# Convective diffusion impedance of the rotating disk

**Conventions.** Time dependence is $e^{j\omega t}$ and amplitudes carry a tilde. Anodic current density $i$ is positive. The axis $z$ points from the disk ($z=0$) into the liquid, $\Omega$ is the angular velocity of the disk, $\nu$ the kinematic viscosity, $D$ the diffusion coefficient and $Sc=\nu/D$ the Schmidt number.

**Premises.** The flow is laminar and steady, the disk is treated as infinite, and its surface is a fixed plane of uniform concentration. Supporting electrolyte is in excess, so migration of the reacting ion is left out. The Schmidt number is large, and the axial velocity is represented by the leading term of its near-wall series,

$$v_z=-a\,\Omega^{3/2}\nu^{-1/2}z^2,\qquad a=0.510.$$

## Problem 1: One parameter for frequency and rotation

Write the concentration as $c=\bar c(z)+\mathrm{Re}[\tilde c(z)e^{j\omega t}]$. Find a length $\delta$ that leaves a single parameter in the equation for $\tilde c$.

**Solution.** With a uniform surface concentration and $v_z$ independent of radius, $c$ depends on $z$ and $t$ alone. Convective diffusion, $\partial_t c=D\,\partial_z^2c-v_z\,\partial_z c$, is linear in $c$, so the oscillating part obeys

$$D\tilde c''+a\,\Omega^{3/2}\nu^{-1/2}z^2\tilde c'-j\omega\tilde c=0 .$$

Put $z=\delta\xi$ and $\tilde c=\tilde c_s\theta(\xi)$, where $\tilde c_s$ is the amplitude at the surface. Multiplication by $\delta^2/D$ gives the convective term the coefficient $a\,\Omega^{3/2}\nu^{-1/2}\delta^3/D$. Setting this coefficient to 3 fixes

$$\delta=\left(\frac{3}{a\,Sc}\right)^{1/3}\sqrt{\frac{\nu}{\Omega}} .$$

The equation becomes

$$\theta''+3\xi^2\theta'-jK\theta=0,\qquad \theta(0)=1,\quad \theta(\infty)=0,$$

$$K=\frac{\omega\delta^2}{D}=\frac{\omega}{\Omega}\left(\frac{9\nu}{a^2D}\right)^{1/3}.$$

The ratio of $\delta$ to the hydrodynamic length $\sqrt{\nu/\Omega}$ falls as $Sc^{-1/3}$. A large $Sc$ therefore places the diffusion layer close to the wall, where the leading term of $v_z$ applies.

The quantity needed below is the ratio of surface concentration to surface gradient,

$$W(K)=-\frac{1}{\theta'(0)} .$$

## Problem 2: The zero-frequency limit

Find $W(0)$.

**Solution.** For $K=0$ the equation reads $(e^{\xi^3}\theta')'=0$, so $\theta'=\theta'(0)\,e^{-\xi^3}$. Integration from the surface to the bulk gives

$$-1=\theta(\infty)-\theta(0)=\theta'(0)\int_0^\infty e^{-\xi^3}d\xi .$$

The substitution $u=\xi^3$ turns the integral into $\tfrac13\Gamma(\tfrac13)=\Gamma(\tfrac43)$. Hence

$$W(0)=\Gamma(\tfrac43)=0.893 .$$

## Problem 3: The high-frequency limit

Find the first two terms of $W$ for large $K$.

**Solution.** Let $s=\sqrt{jK}=\sqrt K\,e^{j\pi/4}$ and $x=s\xi$. Division of the equation by $s^2$ gives

$$\theta_{xx}+3\varepsilon x^2\theta_x-\theta=0,\qquad \varepsilon=s^{-3}.$$

Large $K$ means small $|\varepsilon|$, so expand $\theta=\theta_0+\varepsilon\theta_1+\dots$ The real part of $s$ is positive, so $e^{-x}$ decays into the liquid and $\theta_0=e^{-x}$. At first order,

$$\theta_1''-\theta_1=3x^2e^{-x},\qquad \theta_1(0)=\theta_1(\infty)=0 .$$

Insert $\theta_1=p(x)e^{-x}$. This requires $p''-2p'=3x^2$, which the polynomial

$$p=-\left(\frac{x^3}{2}+\frac{3x^2}{4}+\frac{3x}{4}\right)$$

satisfies, together with $p(0)=0$. Its slope at the surface is $-\tfrac34$. Returning to $\xi$,

$$-\theta'(0)=s\left(1+\frac{3}{4s^3}+\dots\right).$$

The reciprocal to the same order is $1/s-3/(4s^4)$. Since $s^4=(jK)^2=-K^2$, the sign of the second term turns:

$$W(K)\simeq\frac{1}{\sqrt{jK}}+\frac{3}{4K^2}.$$

The first term has a phase of $-45^\circ$. The first correction from convection is real and positive.

## Problem 4: Between the limits

Compute $W$ for intermediate $K$ and compare it with the two-term formula.

**Solution.** Take points $\xi_m=mh$ with $h=0.025$, set $\theta_0=1$ (now the value at point 0), and put $\theta=0$ at $\xi=5/2$. At $K=0$ the gradient there has fallen to 1.6 × 10⁻⁷ of its surface value. Central differences, multiplied by $h^2$, give

$$\left(1+\tfrac32h\xi_m^2\right)\theta_{m+1}-(2+jKh^2)\theta_m+\left(1-\tfrac32h\xi_m^2\right)\theta_{m-1}=0 .$$

This is a tridiagonal linear system for the interior values. To obtain the surface gradient from $\theta_1$, use the differential equation at $\xi=0$: it gives $\theta''(0)=jK$, and its derivative gives $\theta'''(0)=jK\theta'(0)$. The Taylor series through $h^3$ then yields

$$W=\frac{h\,(1+jKh^2/6)}{1+jKh^2/2-\theta_1}.$$

At $K=0$ the grid returns 0.893, in agreement with Problem 2. For larger $K$:

| $K$ | $\mathrm{Re}\,W$, grid | $-\mathrm{Im}\,W$, grid | $\mathrm{Re}\,W$, two terms | $-\mathrm{Im}\,W$, two terms |
|---|---|---|---|---|
| 1 | 0.806 | 0.233 | 1.46 | 0.707 |
| 3 | 0.506 | 0.354 | 0.492 | 0.408 |
| 10 | 0.231 | 0.224 | 0.231 | 0.224 |

The relative deviation of the two-term formula, $|W_{\text{two}}/W_{\text{grid}}-1|$, is 0.96 at $K=1$, 0.090 at $K=3$ and 0.001 at $K=10$. The grid value of $-\mathrm{Im}\,W$ is larger at $K=3$ than at $K=1$ or $K=10$, so it passes through a maximum between $K=1$ and $K=10$.

How far down in $K$ can the two-term formula be used? The curves show its real and negative imaginary parts, and the points are the grid values from the table, computed with $h=0.025$. At $K=10$ the points lie on the curves, at $K=3$ the gap is mainly in the imaginary part, and at $K=1$ both curves run far above the points.

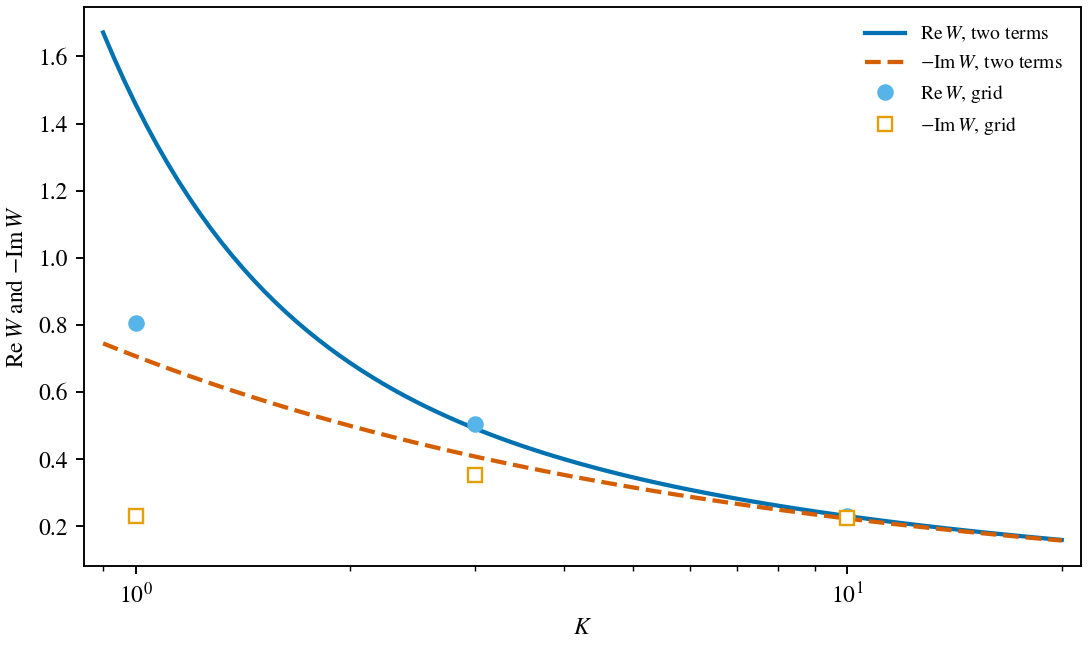

## Problem 5: Impedance of copper deposition

Copper is deposited from acid sulfate by $\mathrm{Cu^{2+}+2e^-\to Cu}$. Assume that the surface reaction stays in Nernst equilibrium, with constant activity coefficients and pure copper as the solid. Find the diffusion impedance per unit area, $Z_D=\tilde E/\tilde i$, without the ohmic drop and the double-layer current. Show how spectra at different rotation rates collapse.

**Solution.** Two electrons pass per ion, so $i=-2FD\,\partial_zc$ at $z=0$. For the oscillating part,

$$\tilde i=-\frac{2FD}{\delta}\,\tilde c_s\,\theta'(0)
\quad\Rightarrow\quad
\tilde c_s=\frac{\delta}{2FD}\,W(K)\,\tilde i .$$

The Nernst equation, $E=\text{const}+(RT/2F)\ln c_s$, gives for small amplitudes $\tilde E=RT\,\tilde c_s/(2F\bar c_s)$. Therefore

$$Z_D=\frac{RT\,\delta}{4F^2D\,\bar c_s}\,W(K).$$

The mean surface concentration $\bar c_s$ follows from the mean current. The mean profile obeys the equation of Problem 2, so

$$-\bar i=\frac{2FD(c_b-\bar c_s)}{\Gamma(4/3)\,\delta},\qquad i_L=\frac{2FDc_b}{\Gamma(4/3)\,\delta},$$

where $c_b$ is the bulk concentration and $i_L$ the magnitude of the limiting current density, reached at $\bar c_s=0$. Deposition at a fraction $\beta=-\bar i/i_L$ of the limit leaves $\bar c_s=(1-\beta)c_b$, and

$$Z_D(0)=\frac{RT}{2F\,i_L(1-\beta)} .$$

This equals the slope $dE/di$ of the steady curve $E=\text{const}+(RT/2F)\ln(1+i/i_L)$, as a zero-frequency impedance must.

**Collapse.** Division by the zero-frequency value removes $\delta$ and $\bar c_s$:

$$\frac{Z_D}{Z_D(0)}=\frac{W(K)}{\Gamma(4/3)},\qquad K=\left(\frac{9}{a^2}\right)^{1/3}\frac{\omega}{\Omega}\,Sc^{1/3},\qquad \left(\frac{9}{a^2}\right)^{1/3}=3.26 .$$

Normalised spectra at all rotation rates within the premises fall on one curve when plotted against $(\omega/\Omega)\,Sc^{1/3}$. Without normalisation, $Z_D$ at fixed $K$ and fixed $\beta$ falls as $\Omega^{-1/2}$, because $\delta$ does.

**High frequency.** Inserting the result of Problem 3 gives

$$Z_D\simeq\frac{RT}{4F^2\bar c_s}\left[\frac{1}{\sqrt{j\omega D}}+\frac{a\,\Omega^{3/2}}{4\omega^2\sqrt\nu}\right].$$

At fixed $\bar c_s$ the first term does not depend on the rotation rate. The second does not depend on $D$.

## Problem 6: Two rotation rates in a model copper bath

A model bath has $c_b=50$ mol/m³ of $\mathrm{Cu^{2+}}$ at 298 K, with assumed transport parameters $D=5 \times 10^{-6}$ cm²/s and $\nu=0.01$ cm²/s. Copper is deposited at $\beta=0.5$. A spectrum taken at 400 revolutions per minute has a point at 2.5 Hz. Which frequency gives the same normalised point at 1600 revolutions per minute, and what is $Z_D$ at both?

**Solution.** The assumed parameters give $Sc=2000$ and $\delta/\sqrt{\nu/\Omega}=0.143$. Equal $K$ in the same bath requires equal $\omega/\Omega$, so the frequency scales with the rotation rate and becomes 10.0 Hz. Both points have $K=15.4$, where the two-term formula for $W$ is used. The table also lists the frequency that corresponds to $K=3$, a value inside the range that contains the maximum of $-\mathrm{Im}\,W$ found in Problem 4.

| Quantity | 400 rev/min | 1600 rev/min |
|---|---|---|
| $\delta$ (µm) | 22.1 | 11.1 |
| $i_L$ (mA/cm²) | 24.4 | 48.8 |
| $Z_D(0)$ (Ω cm²) | 1.05 | 0.526 |
| Frequency at $K=3$ (Hz) | 0.487 | 1.95 |
| Frequency of the matched point (Hz) | 2.5 | 10.0 |
| $\mathrm{Re}\,Z_D$ there (Ω cm²) | 0.216 | 0.108 |
| $-\mathrm{Im}\,Z_D$ there (Ω cm²) | 0.212 | 0.106 |

The fourfold rotation rate halves $\delta$, doubles $i_L$ and halves $Z_D$ at the matched point. Divided by $Z_D(0)$, both points have the same real part, 0.205, and the same negative imaginary part, 0.202. They are one point of the common curve.